# Where in the well does the electron sit?

An electron in a silicon quantum well, 52 atomic planes wide, is pressed towards the first interface by a field of 5 MV/m. A weak germanium ripple couples its two valleys. Follow the electron's density across the well: each plane adds an arrow to the coupling, with a length proportional to the probability of finding the electron there. At the resonant period, 2.38 planes, all arrows are parallel. At a longer period, each arrow is turned a little further than the last.

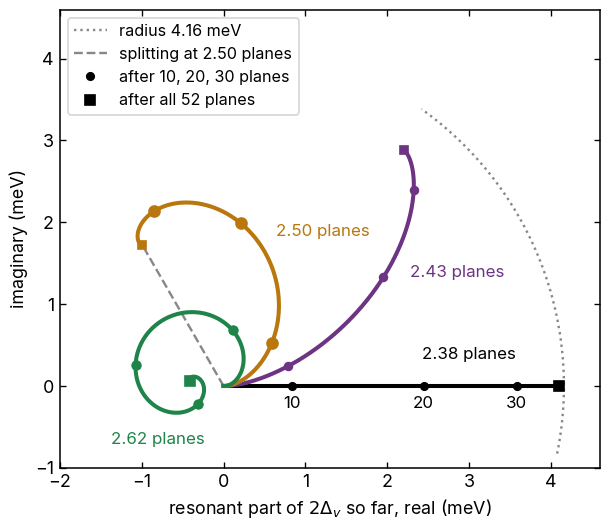

The direction of the purple square from the origin is therefore an average phase, and it encodes the electron's mean position.

**Reading.** The square lies at $(2.20,\ 2.90)$ meV, each coordinate good to about $\pm0.05$ meV. Its angle is

$$\theta=\arctan(2.90/2.20)=0.92\pm0.014\ \text{rad}.$$

**Slip per plane.** The purple period is 2.0 % longer than the resonant one, so

$$q=\frac{2\pi}{2.382}\left(1-\frac{1}{1.02}\right)=0.0517\ \text{rad}.$$

**Mean position**, counted from the first well plane:

$$\bar n\approx\theta/q=17.8\pm0.3\ \text{planes}.$$

**Skewness.** This is exact only for a symmetric density. Repeat the reading at the orange square, where $q=0.126$ rad, and the result comes out about one plane lower. The leading error grows as $q^2$, nearly sixfold between the two curves, so the purple value is low by about 0.2 plane. Corrected, $\bar n=18.0\pm0.3$.

The middle of the well is at 25.5. With planes 0.136 nm apart, the field has moved the electron's centre by $7.5\pm0.3$ planes, or $1.02\pm0.04$ nm.

The black line tests this without any phases, since length along it is simply accumulated probability. Find its halfway point and interpolate between the numbered dots: that is the median, which for a density with its longer tail on the far side should fall slightly short of $\bar n$.

The model has one orbital per plane; fuller models scale the couplings down, but a common factor leaves $\theta$ unchanged.

Cost: a run of the calculation behind this took 0.15 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
